Can an indium profile in silicon be computed backwards from its state after an anneal?

I am calibrating a diffusion simulator for indium in silicon. The concentration is low, so my model is linear, with a known diffusivity that does not depend on concentration. I have a depth profile after the anneal, with an error bar, and I want the profile at earlier times. Reversing time turns every decaying component of the profile into a growing one, including the components of the error. Does it help that I know an upper limit on the starting concentration? If so, how does the error of the earlier profile depend on the error of the data, and how far back can I go?

Answer

It helps at every time after the start of the anneal. For a diffusivity constant in time, with a bound M on the initial profile and a data error δ at the final time T, two candidate profiles at time t differ by at most 2M^(1−t/T) δ^(t/T) in the root-mean-square sense. The eight problems below prove this, construct a reconstruction with half that error bound, and apply it to a model of your anneal.

Premises and conventions

The depth runs over 0 ≤ x ≤ L and the time over 0 ≤ t ≤ T, so T is a duration. The concentration c(x,t) obeys

∂c/∂t = ∂/∂x [D(x) ∂c/∂x].   (1)

The diffusivity D is known, smooth, strictly positive and independent of c. It is also independent of t until Problem 7. At each end either the concentration or the flux is prescribed. Solutions are real, smooth for t > 0, and continuous down to t = 0 in the norm defined below.

We compare two solutions c₁ and c₂ with the same D and the same boundary data. Their difference w = c₁ − c₂ obeys

∂w/∂t = −Aw,   where Aw = −∂/∂x [D ∂w/∂x],   (2)

with the homogeneous condition w = 0 or ∂w/∂x = 0 at each end. The inner product and norm are

(u,v) = (1/L) ∫₀ᴸ u v dx,   ‖u‖ = √(u,u).

Thus ‖w(t)‖ is a root-mean-square concentration. The name "uniform slab" will mean the special case of constant D and zero flux at both ends.

Problem 1. Show that A is symmetric and non-negative, and that forward diffusion is stable.

Solution. Let u and v satisfy the homogeneous boundary conditions. Integration by parts produces the boundary term −uD ∂v/∂x, which vanishes at each end because one of its factors does. What remains is

(u,Av) = (1/L) ∫₀ᴸ D (∂u/∂x)(∂v/∂x) dx.   (3)

The right side is unchanged when u and v are exchanged, so (u,Av) = (Au,v). Setting v = u gives (u,Au) ≥ 0.

Define F(t) = ‖w(t)‖². By (2),

F′ = 2(w, ∂w/∂t) = −2(w,Aw) ≤ 0.

Hence ‖w(t)‖ ≤ ‖w(0)‖: a difference between initial profiles does not grow.

Problem 2. Show for the uniform slab that a small final difference ‖w(T)‖ by itself puts no bound on ‖w(t)‖ for t < T.

Solution. The eigenfunctions and eigenvalues of A are

φ₀ = 1,   φₙ = √2 cos(nπx/L) for n ≥ 1,   λₙ = D(nπ/L)².

The φₙ form a complete orthonormal set. A solution with initial coefficients aₙ, and its norm by Parseval's theorem, are

w(t) = Σ aₙ exp(−λₙt) φₙ,   ‖w(t)‖² = Σ aₙ² exp(−2λₙt).   (4)

For any δ > 0 take the single mode w(t) = δ exp[λₙ(T − t)] φₙ. Its final norm is δ for every n, while its norm at an earlier time is δ exp[λₙ(T − t)], which grows without limit as n increases.

The initial norm of this mode, δ exp(λₙT), also grows without limit. A bound on the initial profile therefore excludes these modes from some n onwards.

Problem 3. Return to general D(x). Show that ln F is a convex function of time wherever F > 0.

Solution. Differentiate F′ = −2(w,Aw) once more. The operator A does not depend on time, so

F″ = −2(∂w/∂t, Aw) − 2(w, A ∂w/∂t).

Differentiating the boundary conditions in time shows that ∂w/∂t satisfies them too. The symmetry of A then makes the two terms equal, and (2) gives

F″ = −4(∂w/∂t, Aw) = 4‖Aw‖².

Introduce the instantaneous decay rate of the norm, ρ = (w,Aw)/‖w‖², so that (ln F)′ = −2ρ. Then

(ln F)″ = F″/F − (F′/F)² = 4[‖Aw‖² − ρ²‖w‖²]/‖w‖².

Expanding ‖Aw − ρw‖² = ‖Aw‖² − 2ρ(w,Aw) + ρ²‖w‖² reproduces the square bracket. Therefore

(ln F)″ = 4‖Aw − ρw‖²/‖w‖² ≥ 0.   (5)

This is logarithmic convexity. It says that the decay rate ρ cannot increase with time. A difference that decays slowly at first cannot decay faster later and so hide from the final data.

Problem 4. Bound ‖w(t)‖ by its values at t = 0 and t = T. Show that the bound survives a finite-volume discretisation in depth.

Solution. If F(0) = 0, Problem 1 gives w = 0 throughout. Suppose F(0) > 0, and suppose that F has a first zero at t₁ ≤ T. On 0 < t < t₁ the convex function ln F lies above its tangent at any interior point, so it is bounded below on that interval. But F → 0 would require ln F → −∞. This contradiction shows that F stays positive up to and including T.

A convex function lies below its chord. With θ = t/T,

ln F(t) ≤ (1 − θ) ln F(0) + θ ln F(T).

Halving and exponentiating gives

‖w(t)‖ ≤ ‖w(0)‖^(1−θ) ‖w(T)‖^θ,   0 < θ < 1.   (6)

Neither D nor L appears in (6). A single eigenfunction gives equality, since its ln F is linear in t. The positivity of F also proves backward uniqueness: two solutions that agree at T agree at all earlier times.

For the discretisation take N cells of equal width Δx with zero flux at the outer faces. Let Dᵢ > 0 be the diffusivity at the face between cells i and i + 1, and keep time continuous:

dwᵢ/dt = [Dᵢ(wᵢ₊₁ − wᵢ) − Dᵢ₋₁(wᵢ − wᵢ₋₁)]/Δx².

The terms for the two outer faces are omitted. With (u,v) = (1/N) Σ uᵢvᵢ, summation by parts gives

(u,Av) = (1/N) Σ Dᵢ(uᵢ₊₁ − uᵢ)(vᵢ₊₁ − vᵢ)/Δx²,

summed over the inner faces. This replaces (3) and is again symmetric and non-negative. The steps from Problem 1 to (6) carry over, so (6) holds for every N.

Problem 5. Let g be the measured final profile and r a reference profile. Call a solution admissible if

‖c(0) − r‖ ≤ M   and   ‖c(T) − g‖ ≤ δ.   (7)

How far apart can two admissible solutions be? Can the estimate be improved, or extended to t = 0?

Solution. The triangle inequality gives ‖w(0)‖ ≤ 2M and ‖w(T)‖ ≤ 2δ. Inserting these in (6),

‖c₁(t) − c₂(t)‖ ≤ 2 M^(1−θ) δ^θ.   (8)

For each 0 < t < T the right side tends to zero as a power of δ. This is Hölder stability with exponent θ = t/T. It is called conditional because it rests on the prior bound M. To halve the right side of (8), δ must be divided by 2^(1/θ).

To see whether (8) can be improved, take the uniform slab with g = r = constant and, for n ≥ 1, the two solutions

c± = r ± M exp(−λₙt) φₙ.

Both are non-negative if r ≥ √2 M. For δ = M exp(−λₙT) both are admissible, and their distance is

2M exp(−λₙt) = 2M (δ/M)^θ,

which equals the right side of (8). These values of δ tend to zero as n grows. No smaller constant and no larger exponent can therefore hold for all δ.

At t = 0 the same two solutions are 2M apart. For any δ > 0 they are admissible once n is large enough. Conditions (7) thus give no stability for the initial profile itself, however small δ is.

Problem 6. For the uniform slab, construct from g an estimate of c(t) whose error is at most M^(1−θ) δ^θ. Take r = 0; a constant r can be subtracted from c and g beforehand.

Solution. Use Tikhonov regularisation: among all solutions ĉ of (1), choose the one that minimises

‖ĉ(T) − g‖² + α‖ĉ(0)‖²,

with a dimensionless weight α > 0. Write sₙ = exp(−λₙT), and let bₙ and gₙ be the coefficients of ĉ(0) and g. By (4) the quantity to be minimised is Σ [(sₙbₙ − gₙ)² + αbₙ²]. Each term is smallest at

bₙ = sₙgₙ/(sₙ² + α).   (9)

Let the true solution be admissible, with initial coefficients aₙ. Then gₙ = sₙaₙ + eₙ, where Σ aₙ² ≤ M² and Σ eₙ² ≤ δ². Since exp(−λₙt) = sₙ^θ, the coefficients of the error ĉ(t) − c(t) are

dₙ = sₙ^θ (bₙ − aₙ) = sₙ^θ (sₙeₙ − αaₙ)/(sₙ² + α).   (10)

The identity

(s² + α)(e² + αa²) − (se − αa)² = α(sa + e)²

has a non-negative right side, so

dₙ² ≤ [sₙ^(2θ)/(sₙ² + α)] (eₙ² + αaₙ²).

Put y = sₙ². The function y^θ/(y + α) vanishes at y = 0 and as y → ∞. Its derivative is zero at y = θα/(1 − θ), where it takes its maximum θ^θ (1 − θ)^(1−θ) α^(θ−1). Summing over n,

‖ĉ(t) − c(t)‖² ≤ θ^θ (1 − θ)^(1−θ) α^(θ−1) (δ² + αM²).

Now choose α = [(1 − θ)/θ](δ/M)², a separate weight for each target time. Then δ² + αM² = δ²/θ, the powers of θ and of 1 − θ cancel, and

‖ĉ(t) − c(t)‖ ≤ B(θ),   where B(θ) = M^(1−θ) δ^θ.   (11)

For δ = M exp(−λₙT), the two solutions of Problem 5 fit the same data and are 2B apart. Any estimate misses at least one of them by B or more. At those values of δ, no method that uses conditions (7) alone has a better guarantee than (11).

Problem 7. Let the diffusivity change during the anneal as D(x,t) = f(t) D₀(x), with f dimensionless, continuous, and positive for t > 0. What replaces t/T?

Solution. Define the rescaled time τ(t) = ∫₀ᵗ f(t′) dt′, which increases strictly with t. Dividing the equation for w by f gives

∂w/∂τ = ∂/∂x [D₀ ∂w/∂x],

with the same homogeneous boundary conditions. This is (2) in the variable τ. Results (6), (8) and (11) therefore hold with

θ = τ(t)/τ(T),   (12)

the fraction of the thermal budget spent by time t. In (9) and (10) one uses sₙ = exp[−λₙτ(T)], with λₙ computed from D₀.

The clock fraction t/T cannot be kept. A mode with λₙ > 0 and unit initial norm has norm exp[−λₙτ(t)]. The right side of (6) with exponent t/T would be exp[−λₙτ(T) t/T], which is smaller than that norm whenever τ(t)/τ(T) < t/T.

Problem 8. Model indium at low concentration in silicon as a uniform slab with an assumed thickness L = 400 nm and an assumed diffusivity D = 1.0 × 10⁻¹⁴ cm²/s. All results below belong to this model. The anneal lasts T = 1800 s and the dose is Q = 1.0 × 10¹² cm⁻². The initial concentration is known to lie between 0 and cₘₐₓ = 4.0 × 10¹⁷ cm⁻³. The final profile has a root-mean-square error of at most δ = 1.0 × 10¹⁴ cm⁻³.

(a) Find M and the guaranteed errors at θ = 1/4, 1/2 and 3/4.
(b) Check the reconstruction on made-up data.
(c) How far back is an error of at most η = 1.0 × 10¹⁵ cm⁻³ guaranteed, at constant D and with the ramp f = 2t/T?

Solution. (a) Zero flux at both ends conserves the dose, so ∫₀ᴸ c(x,0) dx = Q. From 0 ≤ c ≤ cₘₐₓ follows c² ≤ cₘₐₓc, and integration gives ‖c(0)‖² ≤ cₘₐₓQ/L. Conditions (7) hold with r = 0 and

M = √(cₘₐₓQ/L) = 1.00 × 10¹⁷ cm⁻³.

The relative data error is δ/M = 0.0010, and (11) gives

θ = 1/4, t = 450 s:   B = 1.78 × 10¹⁶ cm⁻³
θ = 1/2, t = 900 s:   B = 3.16 × 10¹⁵ cm⁻³
θ = 3/4, t = 1350 s:   B = 5.62 × 10¹⁴ cm⁻³

These bounds do not depend on the value of D. The reconstruction (9) does, through sₙ = exp(−μn²) with μ = π²DT/L² = 0.111.

(b) Let the true initial profile be a Gaussian of dose Q, with assumed centre xₚ = 80 nm and assumed standard deviation σ = 20 nm, whose tails are reflected back into the slab at both ends. The cosines are even about both ends, so each coefficient becomes a Fourier integral of the Gaussian over the whole line:

a₀ = Q/L,   aₙ = √2 (Q/L) cos(nπxₚ/L) exp[−(nπσ/L)²/2].

By (4), ‖c(0)‖ = 5.94 × 10¹⁶ cm⁻³, which is below M. Take as data

g = c(T) + δ(φ₈ + φ₁₆)/√2,

so that e₈ = e₁₆ = δ/√2, the other eₙ vanish, and the data error has norm δ.

The error of the regularised estimate is √(Σ dₙ²), with dₙ from (10) and the weight α of Problem 6. Plain time reversal corresponds to α = 0, for which dₙ = sₙ^(θ−1) eₙ. Summing over n ≤ 40 gives, in cm⁻³:

θ | norm of true profile | regularised error | error of plain reversal
1/4 | 4.44 × 10¹⁶ | 2.38 × 10¹⁵ | 1.28 × 10²³
1/2 | 3.98 × 10¹⁶ | 9.16 × 10¹⁴ | 1.05 × 10²⁰
3/4 | 3.78 × 10¹⁶ | 2.72 × 10¹⁴ | 8.62 × 10¹⁶

In each row the regularised error is below the bound B of part (a), while the error of plain reversal exceeds the norm of the profile itself. Halfway through the anneal the guaranteed error is 7.9 % of that norm, and the error for these data is 2.3 %.

(c) Since δ < M, the bound B = M(δ/M)^θ falls as θ rises. The requirement B ≤ η becomes

θ ≥ ln(M/η)/ln(M/δ) = 0.667.

At constant D the target is therefore guaranteed from t = 1200 s to the end of the anneal. The ramp f = 2t/T has the same total budget, τ(T) = T, but (12) gives θ = (t/T)². With it the guarantee starts at t = 1470 s.

Solving B = η for the data error gives δ = M(η/M)^(1/θ). Carrying the same guarantee back to θ = 1/2 requires δ ≤ 1.0 × 10¹³ cm⁻³, and carrying it back to θ = 1/4 requires δ ≤ 1.0 × 10⁹ cm⁻³. As θ → 0 the required δ tends to zero. The bound M, obtained from 0 ≤ c ≤ cₘₐₓ and the dose, thus guarantees recovery of the model's indium profile with Hölder exponent θ at every time inside the anneal, while at t = 0 the bound B equals M whatever the quality of the data.

The root-mean-square error of the regularised estimate for the data of part (b) is plotted against θ, together with its bound B and the norm of the true profile, for M = 1.00 × 10¹⁷ cm⁻³ and δ = 1.0 × 10¹⁴ cm⁻³. On the logarithmic axis B is a straight line that falls from M towards δ and meets the target η at θ = 0.667. The error for these data stays below that line throughout, but near the start of the anneal the guarantee says little, because B exceeds the norm of the profile itself.

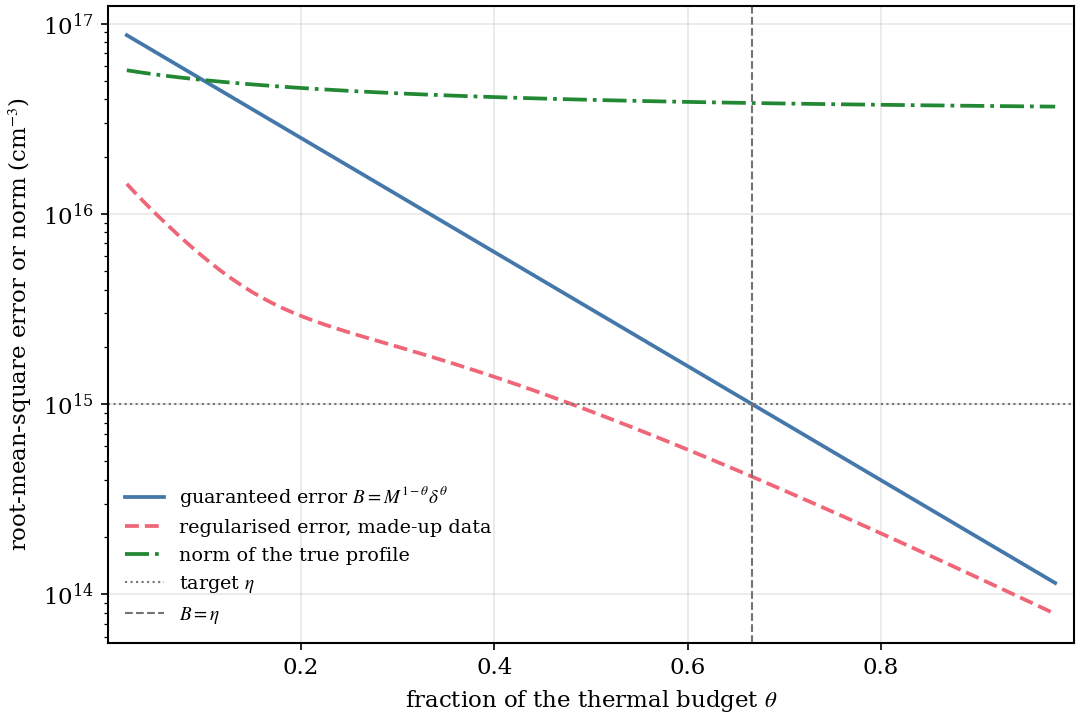

